When does H₃⁺ overtake H₂⁺ in a narrow hydrogen discharge?

QUESTION

I have a small-radius microwave hydrogen source at 0.5 Pa. The plasma column has a radius of 1 cm. Electron impact makes H₂⁺, and an H₂⁺ ion that meets a hydrogen molecule can turn into H₃⁺. I want to know which of the two ions is more abundant.

My notes give the crossover as "H₂ density = wall loss frequency divided by rate coefficient", without a derivation. Whose wall loss frequency is meant? Does it matter how fast H₂⁺ is produced? And does the same condition tell me which ion dominates the flux to the wall?

ANSWER

The frequency is that of H₃⁺. With N the H₂ density, k the rate coefficient of the conversion and w the wall loss frequency of H₃⁺,

n(H₃⁺)/n(H₂⁺) = kN/w,

so H₃⁺ outnumbers H₂⁺ when kN > w. The production rate of H₂⁺ cancels. The wall flux has a different crossover, which contains the wall loss frequency of H₂⁺ instead. The derivation follows.

1. Premises and notation

Let n₂ and n₃ be the densities of H₂⁺ and H₃⁺. The plasma fills a volume V, bounded by the sheath edge. The premises are:

(a) H₃⁺ forms by H₂⁺ + H₂ → H₃⁺ + H and by no other process. Its production rate per unit volume is k N n₂.

(b) H₃⁺ is lost by flowing out through the boundary of V and in no other way. No ions return from the wall.

(c) N and k have the same values throughout V.

(d) The discharge is in a steady state.

"Dominates" below means "is more abundant than the other of these two ions".

2. The balance of H₃⁺

Let Γ₃ be the flux density vector of H₃⁺. Particle conservation at each point reads

∂n₃/∂t + ∇·Γ₃ = k N n₂.

In the steady state the time derivative is zero. Integrate over V. The divergence theorem turns the flux term into an outflow through the boundary, and premise (c) lets k and N leave the integral on the right:

∮ Γ₃·dA = k N ∫ n₂ dV.

Write n̄₂ and n̄₃ for the volume averages, so that ∫ n₂ dV = V n̄₂. Define the wall loss frequency of H₃⁺ as its outflow per H₃⁺ ion present:

w = ∮ Γ₃·dA / (V n̄₃).

The outflow is then w V n̄₃. Insert this and divide by V:

w n̄₃ = k N n̄₂.   (1)

Division by w n̄₂ gives

n̄₃/n̄₂ = kN/w.   (2)

This is a ratio of volume averages. If the two ions have the same profile shape, n₂ = n̄₂ g and n₃ = n̄₃ g with a common function g, then g cancels and (2) is also the ratio at each point.

From here on the bars are dropped, and n₂ and n₃ mean volume averages.

3. The crossover density

The two densities are equal when the right side of (2) is 1, that is, when kN = w. For a w that does not depend on N, this gives

N* = w/k.   (3)

Equation (2) then takes the form n₃/n₂ = N/N*. H₃⁺ dominates for N > N*, and H₂⁺ dominates for N < N*.

The share of H₃⁺ among the two ions follows by inserting n₃ = (kN/w) n₂:

n₃/(n₂ + n₃) = (kN/w)/(1 + kN/w) = kN/(kN + w).   (4)

At N = N* it equals 1/2.

If w varies with N, equation (2) still holds at each N, but the crossover is the solution of

k N* = w(N*).

Suppose w(N) is positive, continuous and does not increase with N. Raising N raises the numerator of kN/w(N) and does not raise the denominator, so the ratio increases strictly. It tends to zero as N → 0 and grows without bound as N → ∞. It therefore passes through 1 at one density and no other.

As an example, take w = b/N with a constant b, which is the form of a diffusion loss whose diffusion coefficient is inversely proportional to N. Then

n₃/n₂ = kN²/b,   N* = √(b/k),   n₃/n₂ = (N/N*)².

The ratio now rises with the square of the gas density, because more gas both speeds up the conversion and slows the loss of H₃⁺.

4. Why the production rate of H₂⁺ cancels

Let S be the production rate of H₂⁺ per unit volume. H₂⁺ is lost by conversion with frequency kN, at the wall with frequency w₂, and possibly by electron collisions with frequency q. Its total loss frequency is

a = kN + w₂ + q.

If these frequencies are constant in time, the volume averages obey

dn₂/dt = S − a n₂,
dn₃/dt = kN n₂ − w n₃.

Setting both derivatives to zero gives

n₂ = S/a,   n₃ = kN S/(a w).

Both densities contain the factor S/a, so their ratio is again kN/w. A stronger source of H₂⁺ raises both ions by the same factor. An additional loss of H₂⁺ lowers both by the same factor. An additional loss of H₃⁺ would change the ratio, and premise (b) excludes it.

The same equations show how the steady state is reached. Let S be switched on at t = 0 and kept constant, with no ions present at the start. The first equation gives

n₂(t) = (S/a)(1 − e^(−at)).

The second is a linear equation driven by n₂, with the solution

n₃(t) = kN ∫₀ᵗ n₂(s) e^(−w(t−s)) ds.

Insert n₂(s) and integrate its two terms separately. The constant term gives (1 − e^(−wt))/w. For a ≠ w the exponential term gives

∫₀ᵗ e^(−as) e^(−w(t−s)) ds = (e^(−wt) − e^(−at))/(a − w).

Together,

n₃(t) = (kN S/a) [ (1 − e^(−wt))/w − (e^(−wt) − e^(−at))/(a − w) ].   (5)

Both exponentials vanish as t → ∞, which leaves the steady densities found above.

At early times the expansion begins with n₂ = S t and n₃ = kN S t²/2, so

n₃/n₂ → kN t/2 as t → 0.

H₂⁺ thus dominates just after switch-on, whatever the value of kN/w. The crossover condition belongs to the steady state.

5. The flux to the wall has its own crossover

Per unit volume of plasma, w₂ n₂ ions of H₂⁺ and w n₃ ions of H₃⁺ reach the wall per unit time. By (1), the second rate equals kN n₂. The ratio of the wall fluxes, each integrated over the boundary, is therefore

(H₃⁺ flux)/(H₂⁺ flux) = kN n₂/(w₂ n₂) = kN/w₂.   (6)

The fluxes are equal at N = w₂/k, whereas the densities are equal at N = w/k. If H₂⁺ leaves the plasma faster than H₃⁺, so that w₂ > w, the flux crossover lies at the higher gas density. For constant w and w₂ there is then an interval, w/k < N < w₂/k, in which H₃⁺ dominates the plasma while H₂⁺ dominates the wall flux.

The reason can be read from the two balances. In the steady state each conversion supplies one H₃⁺ ion to the wall, so the H₃⁺ flux does not depend on how long that ion stays in the plasma. The H₃⁺ density does depend on this time, which is 1/w on average.

6. The wall loss frequency of a narrow column

A value of w requires a model of the outflow. Take a cylindrical plasma of radius R and length L, with R measured to the sheath edge, and add these premises:

(e) No ions leave through the ends.

(f) The density at the sheath edge is β times the volume average, with the same β for both ions.

(g) The ions are cold and singly charged, the electrons follow a Boltzmann relation, and there are no negative ions. Each ion species crosses the sheath edge at its own Bohm speed, u_j = √(Tₑ/M_j), where Tₑ is the electron temperature in energy units and M_j is the ion mass.

Premise (g) is consistent with the Bohm criterion for several ion species,

Σ n_j/(M_j u_j²) ≤ nₑ/Tₑ,

with densities taken at the sheath edge. Inserting M_j u_j² = Tₑ makes the left side Σ n_j/Tₑ. By quasi-neutrality this is nₑ/Tₑ, so the criterion holds with the equality sign. The criterion is one relation for several speeds, which is why the individual speeds had to be stated as a premise.

The outflow of H₃⁺ is the edge density times the speed times the side area, β n₃ u₃ · 2πRL. The number of H₃⁺ ions present is n₃ · πR²L. Their quotient is

w = 2β u₃/R,   u₃ = √(Tₑ/M₃).   (7)

The same steps for H₂⁺ give w₂ = 2β u₂/R. With the ion masses taken as three and two hydrogen-atom masses,

w₂/w = u₂/u₃ = √(M₃/M₂) = √(3/2).

Hence w₂ > w, and in this model the flux crossover lies above the density crossover by the factor √(3/2).

A parabolic profile shows what β means. Let n(r) = n_c (1 − c r²/R²), with n_c the density on the axis. The average over the cross-section is

(1/πR²) ∫₀ᴿ n(r) 2πr dr = n_c (1 − c/2),

and the edge density is n_c (1 − c). Therefore

β = (1 − c)/(1 − c/2).

For c = 2/3 this gives β = (1/3)/(2/3) = 1/2. A value β = 1/2 thus corresponds, for this profile, to an edge density of one third of the axis density.

Now put (7) into (2):

n₃/n₂ = k N R/(2β u₃).   (8)

At fixed k, β and Tₑ, the ratio depends on gas density and radius through their product NR. Halving the radius doubles the gas density needed for the crossover. With the ideal-gas law N = p/(k_B T), where p is the partial pressure of H₂, T the gas temperature and k_B Boltzmann's constant, the crossover condition becomes

p R = 2β u₃ k_B T/k.   (9)

7. Numbers for the source in the question

The given conditions are p = 0.5 Pa, taken as the partial pressure of H₂, and R = 1 cm. The hydrogen-atom mass is 1.008 amu. The remaining inputs are assumed parameters of the model:

gas temperature T = 400 K
electron temperature Tₑ = 5 eV
edge-to-average density ratio β = 0.5
conversion coefficient k = 2 × 10⁻⁹ cm³/s

The gas density and the conversion frequency are

N = p/(k_B T) = 9.05 × 10¹³ cm⁻³,
kN = 1.81 × 10⁵ s⁻¹.

The Bohm speed of H₃⁺ and its wall loss frequency are

u₃ = √(Tₑ/M₃) = 1.26 × 10⁴ m/s,
w = 2β u₃/R = 1.26 × 10⁶ s⁻¹.

The density ratio from (2) and the H₃⁺ share from (4) are

n₃/n₂ = kN/w = 0.143,
n₃/(n₂ + n₃) = 0.125.

H₂⁺ is therefore the more abundant of the two ions in this model. An H₃⁺ ion stays in the plasma for 1/w = 0.792 µs on average, while the conversion time of an H₂⁺ ion is 1/(kN) = 5.52 µs. H₃⁺ leaves faster than conversion can build it up to the density of H₂⁺.

The crossover at the same radius and the same model parameters lies at

N* = w/k = 6.32 × 10¹⁴ cm⁻³,

which at the assumed gas temperature is an H₂ pressure of 3.49 Pa. If the pressure stays at 0.5 Pa instead, (9) puts the crossover at a column radius of 6.98 cm.

For the wall flux, w₂ = 1.55 × 10⁶ s⁻¹, and (6) gives an H₃⁺ to H₂⁺ ratio of 0.117. H₂⁺ dominates there too, and the fluxes would become equal at an H₂ pressure of 4.27 Pa.

The H₃⁺ share of the two ions, in the plasma and in the wall flux, is plotted against the H₂ pressure, with R = 1 cm, T = 400 K, Tₑ = 5 eV, β = 0.5 and k = 2 × 10⁻⁹ cm³/s held fixed. Both shares lie well below 1/2 at the source pressure and rise with pressure. The share in the plasma reaches 1/2 first, and between the two crossings H₃⁺ dominates the plasma while H₂⁺ still dominates the wall flux.

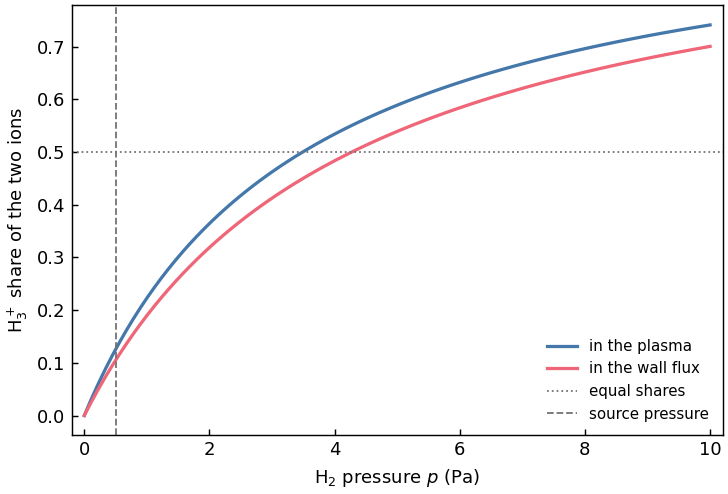

